\paragraph{Premises.}
One electron (mass $m$, charge $-e$) is bound to a point nucleus (mass $M$, charge $Ze$) by the Coulomb force. The motion is nonrelativistic, spin is left out, and the ion starts in its ground state. Units are SI; $a_0$ and $E_h$ are the Bohr radius and the Hartree energy for the mass $m$. The response is taken to first order in a potential energy $v(\mathbf r)e^{-i\omega t+\eta t/\hbar}+\text{c.c.}$, with $\eta\to0^+$. The frequency is positive, below the ionisation threshold and off every pole. The assumption examined is that the nucleus is clamped, that is, $\lambda\equiv m/M=0$.

\paragraph{On the two denominators.}
With the nucleus fixed at the origin, the Hamiltonian is $H_\infty=p^2/2m-Ze^2/4\pi\varepsilon_0r$. Its eigenstates $|j\rangle$ are chosen with definite parity and have excitation energies $E_{j0}=\hbar\omega_j$. Sums over $j$ include the continuum. Let $\hat n$ be the electron density operator and $V=\int\hat n\,v\,d^3r$. With the ground-state phase removed, the Schr\"odinger equation gives the first-order amplitudes
\begin{equation}
c_j=e^{\eta t/\hbar}\left[\frac{\langle j|V|0\rangle e^{-i\omega t}}{\hbar\omega-E_{j0}+i\eta}-\frac{\langle j|V^\dagger|0\rangle e^{i\omega t}}{\hbar\omega+E_{j0}-i\eta}\right].
\end{equation}
In $\delta n=\sum_jc_j\langle0|\hat n|j\rangle+\text{c.c.}$, the coefficient of $e^{-i\omega t+\eta t/\hbar}$ is $\int\chi\,v\,d^3r'$, with
\begin{equation}\label{eq:lehmann}
\chi(\mathbf r,\mathbf r',\omega)=\sum_j\left[\frac{\langle0|\hat n(\mathbf r)|j\rangle\langle j|\hat n(\mathbf r')|0\rangle}{\hbar\omega-E_{j0}+i\eta}-\frac{\langle0|\hat n(\mathbf r')|j\rangle\langle j|\hat n(\mathbf r)|0\rangle}{\hbar\omega+E_{j0}+i\eta}\right].
\end{equation}
This is the Lehmann representation. Since $\hat n$ conserves the electron number, its poles lie at plus and minus the neutral excitation energies. A uniform field $\mathcal E$ along $z$ has $v=e\mathcal Ez$ and induces the dipole $-e\int z\,\delta n\,d^3r=\alpha_\infty\mathcal E$, so that
\begin{equation}\label{eq:clamped}
\alpha_\infty(\omega)=\frac{e^2}{m}\sum_{j\ne0}\frac{f_j}{\omega_j^2-\omega^2},\qquad f_j=\frac{2m\omega_j}{\hbar}|z_{j0}|^2,
\end{equation}
where $z_{j0}=\langle j|z|0\rangle$. The discrete terms are the Lyman lines $1s\to Np$, at energies $\tfrac12Z^2E_h(1-N^{-2})$. The lowest, Lyman $\alpha$, lies at $\hbar\omega_L=\tfrac38Z^2E_h$.

\paragraph{On where the clamp enters.}
The steps to Eq.~\eqref{eq:lehmann} hold for any time-independent Hamiltonian with a nondegenerate ground state. The clamp enters through the states and energies inserted there. It enters again in Eq.~\eqref{eq:clamped}, which omits the force of the field on the nucleus and the nuclear part of the dipole.

To isolate the first entry, project Eq.~\eqref{eq:lehmann} on a plane wave and define $F_j(\mathbf q)=\langle j|e^{i\mathbf q\cdot\mathbf r}|0\rangle$. Parity gives $|F_j(-\mathbf q)|=|F_j(\mathbf q)|$, so the two fractions combine:
\begin{equation}\label{eq:X}
X(\mathbf q,\omega)\equiv\iint e^{-i\mathbf q\cdot(\mathbf r-\mathbf r')}\chi\,d^3r\,d^3r'=\sum_j|F_j(\mathbf q)|^2\frac{2\Delta_j}{\hbar^2\omega^2-\Delta_j^2},
\end{equation}
with $\Delta_j=E_{j0}$. The elastic amplitude $F_0=(1+q^2a_0^2/4Z^2)^{-2}$ is nonzero. Its term drops out because $\Delta_0=0$: a clamped ion absorbs the momentum $\hbar\mathbf q$ at no cost in energy.

\paragraph{On releasing the nucleus.}
Let $\mathbf R$ be the centre of mass and $\mathbf u$ the position of the electron relative to it, with conjugate momenta $\mathbf P$ and $\mathbf p$. The electron and the nucleus then have
\begin{equation}
\mathbf r_e=\mathbf R+\mathbf u,\quad \mathbf r_{\rm nuc}=\mathbf R-\lambda\mathbf u,\quad \mathbf p_e=\frac{\lambda\mathbf P+\mathbf p}{1+\lambda},\quad \mathbf p_{\rm nuc}=\frac{\mathbf P-\mathbf p}{1+\lambda}.
\end{equation}
Their separation is $(1+\lambda)\mathbf u$, and the cross terms in the kinetic energy cancel, which leaves
\begin{equation}
H=\frac{1}{1+\lambda}\left[\frac{\lambda P^2}{2m}+H_\infty(\mathbf u,\mathbf p)\right].
\end{equation}
The eigenstates are plane waves in $\mathbf R$ times the clamped states $|j\rangle$, now functions of $\mathbf u$. Give $\mathbf R$ periodic boundary conditions in a volume $\Omega$, with $\mathbf q$ an allowed wave vector. The ground state has $\mathbf P=0$ and is nondegenerate, so Eq.~\eqref{eq:lehmann} applies to the new states.

The operator $e^{i\mathbf q\cdot\mathbf r_e}=e^{i\mathbf q\cdot\mathbf R}e^{i\mathbf q\cdot\mathbf u}$ takes the ground state to total momentum $\hbar\mathbf q$ and internal state $j$, with the same amplitude $F_j(\mathbf q)$ as before. Equation~\eqref{eq:X} therefore keeps its form and its amplitudes, while the poles move to
\begin{equation}\label{eq:poles}
\Delta_j=\frac{E_{j0}+\lambda T_q}{1+\lambda},\qquad T_q=\frac{\hbar^2q^2}{2m}.
\end{equation}
Completeness, $\sum_j|F_j|^2=1$, and the Bethe sum rule, $\sum_jE_{j0}|F_j|^2=T_q$, give $\sum_j\Delta_j|F_j|^2=T_q$. The first moment is thus independent of $\lambda$.

\paragraph{On the first correction to the density response.}
To first order each pole shifts by $\lambda(T_q-E_{j0})$. Provided that this is small against its distance $|\hbar\omega-E_{j0}|$ from the driving energy, differentiation of Eq.~\eqref{eq:X} gives
\begin{equation}
\delta X=2\lambda\sum_j|F_j|^2\,(T_q-E_{j0})\,\frac{\hbar^2\omega^2+E_{j0}^2}{(\hbar^2\omega^2-E_{j0}^2)^2}.
\end{equation}
A Lyman pole moves down for $T_q<E_{j0}$ and up for $T_q>E_{j0}$. The elastic term now contributes $F_0^2q^2/M\omega^2$. It comes from a new pole at the recoil energy $\Delta_0=\hbar^2q^2/2(M+m)$, a neutral excitation that leaves the internal state unchanged.

\paragraph{On the dipole projection.}
An electrostatic potential $\phi\,e^{i\mathbf q\cdot\mathbf r}$ acts on both charges, through the operator $e\phi\,(Ze^{i\mathbf q\cdot\mathbf r_{\rm nuc}}-e^{i\mathbf q\cdot\mathbf r_e})$. The charge response $X_c$ is therefore Eq.~\eqref{eq:X} with the poles~\eqref{eq:poles} and with $F_j$ replaced by $eG_j$, where
\begin{equation}
G_j(\mathbf q)=ZF_j(-\lambda\mathbf q)-F_j(\mathbf q).
\end{equation}
The induced charge density has amplitude $X_c\phi/\Omega$. At long wavelength it equals minus the divergence of the polarisation $\alpha\boldsymbol{\mathcal E}/\Omega$, and the field has amplitude $-i\mathbf q\phi$. Hence $\alpha=-\lim_{q\to0}X_c/q^2$, taken at fixed $\omega$ after $\Omega\to\infty$.

For $\mathbf q$ along $z$, up to terms of order $q^2$, $G_0=Z-1$ and $G_j=-iq(1+Z\lambda)z_{j0}$ for $j\ne0$. The limit is
\begin{equation}\label{eq:alpha}
\alpha(\omega)=-\frac{(Z-1)^2e^2}{(M+m)\,\omega^2}+\frac{e^2}{m}\,\frac{(1+Z\lambda)^2}{1+\lambda}\sum_{j\ne0}\frac{f_j}{\omega_j^2/(1+\lambda)^2-\omega^2}.
\end{equation}
The first term is the recoil pole, the response of a free particle with the charge and mass of the ion. With the Thomas--Reiche--Kuhn rule $\sum_jf_j=1$, the weights of all poles in $\omega^2$ add up to $e^2/m+Z^2e^2/M$, the value for a free electron and a free nucleus.

The second, internal term equals $(1+Z\lambda)^2(1+\lambda)\,\alpha_\infty\big((1+\lambda)\omega\big)$. Expanding in $\lambda$ gives the first correction to Eq.~\eqref{eq:clamped}:
\begin{equation}\label{eq:first}
\delta\alpha=\lambda\left[(2Z+1)\,\alpha_\infty+\omega\frac{d\alpha_\infty}{d\omega}-\frac{(Z-1)^2e^2}{m\omega^2}\right].
\end{equation}
To this order every Lyman frequency falls by the fraction $\lambda$, and every Lyman weight rises by the fraction $(2Z-1)\lambda$. The static value of the internal term rises by the fraction $(2Z+1)\lambda$. Substituting the reduced mass $m/(1+\lambda)$ for $m$ throughout Eq.~\eqref{eq:clamped} would give $3\lambda$ for this last fraction, missing both $2(Z-1)\lambda$ and the recoil pole.

\paragraph{On the scale of comparison.}
In units of $a_0/Z$ for length and $Z^2E_h$ for energy, the ground state is $\psi_0=e^{-r}/\sqrt\pi$. The function $\psi_1=(1+r/2)\,z\,\psi_0$ is orthogonal to it and solves $(H_\infty+\tfrac12)\psi_1=z\psi_0$. Therefore $\sum_{j\ne0}|z_{j0}|^2/E_{j0}=\langle\psi_0|z|\psi_1\rangle=9/4$, continuum included. With units restored,
\begin{equation}\label{eq:static}
\alpha_\infty(0)=\frac92\,\frac{e^2a_0^2}{Z^4E_h},\qquad \frac{e^2}{m\omega_L^2\,\alpha_\infty(0)}=\frac{2^7}{3^4}.
\end{equation}

\paragraph{On the size along the hydrogen isoelectronic sequence.}
Take $M$ as the given atomic mass minus $Zm$. The table lists the first-order changes, with fractions in parts per million (ppm); $\lambda\hbar\omega_L$ is the lowering of the Lyman $\alpha$ pole.

\begin{center}
\begin{tabular}{lcccccc}
\hline
System & $Z$ & Atomic mass & $\lambda$ & $\lambda\hbar\omega_L$ & $(2Z-1)\lambda$ & $(2Z+1)\lambda$\\
 & & (amu) & (ppm) & (meV) & (ppm) & (ppm)\\
\hline
$^{1}$H & 1 & 1.00783 & 544.6 & 5.56 & 544.6 & 1633.8\\
$^{7}$Li$^{2+}$ & 3 & 7.016 & 78.2 & 7.18 & 391.0 & 547.5\\
$^{12}$C$^{5+}$ & 6 & 12 & 45.7 & 16.8 & 503.0 & 594.5\\
$^{28}$Si$^{13+}$ & 14 & 27.9769 & 19.6 & 39.2 & 529.6 & 568.8\\
\hline
\end{tabular}
\end{center}

In Si$^{13+}$ the fractional line shift is smaller than in hydrogen by a factor of 27.8, whereas the weight corrections of these two systems differ by less than a tenth of the hydrogen value, because the larger $2Z-1$ of silicon offsets its larger $M$. At $\omega=\omega_L/2$, the recoil term of Eq.~\eqref{eq:first} for Si$^{13+}$ has a magnitude of 2.10\% of $\alpha_\infty(0)$. For hydrogen it vanishes.

\paragraph{On the frequency below which the correction dominates.}
For $Z>1$ the recoil term diverges as $\omega\to0$, so the limits $\lambda\to0$ and $\omega\to0$ do not commute. Put $y=(1+\lambda)\omega/\omega_L$. On $0<y<1$, Eq.~\eqref{eq:alpha} increases monotonically from $-\infty$ to $+\infty$ and so has one zero. By Eq.~\eqref{eq:static}, this zero satisfies
\begin{equation}
y^2\,\frac{\alpha_\infty(y\omega_L)}{\alpha_\infty(0)}=y_0^2,\qquad y_0=\frac{8\sqrt2}{9}\,\frac{(Z-1)\sqrt\lambda}{1+Z\lambda}.
\end{equation}
Since $f_j\ge0$ and $\omega_j\ge\omega_L$ for $j\ne0$, the ratio of polarisabilities lies between $1$ and $1/(1-y^2)$. The zero is therefore bracketed by
\begin{equation}
\frac{y_0}{\sqrt{1+y_0^2}}\le y\le y_0 .
\end{equation}
The values of $y_0$ are 0.0222 for Li$^{2+}$, 0.0425 for C$^{5+}$ and 0.0724 for Si$^{13+}$. For Si$^{13+}$ the zero lies at an energy $\hbar\omega$ between 144.3 and 144.7 eV. Below it the polarisability of the free ion is negative, while that of the clamped ion is positive.

The scaled frequency $y$ runs along the logarithmic axis of the figure, which shows Eq.~\eqref{eq:alpha} divided by $\alpha_\infty(0)$ for the three ions, with $Z$ and $\lambda$ from the table, beside the clamped result, which in these units is the same for every $Z$. Towards the Lyman $\alpha$ pole at $y=1$ the curves rise together. At low frequency the clamped curve levels off at $1$, whereas the recoil term takes each free ion through zero near its own $y_0$, which is largest for Si$^{13+}$, at 0.0724.

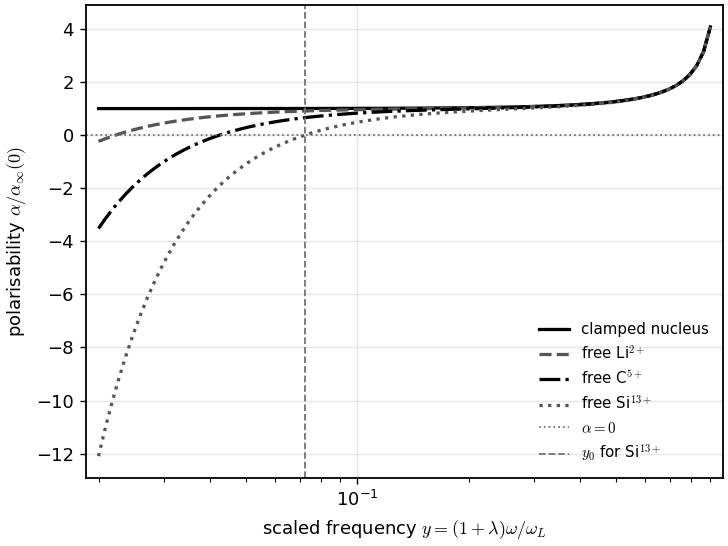

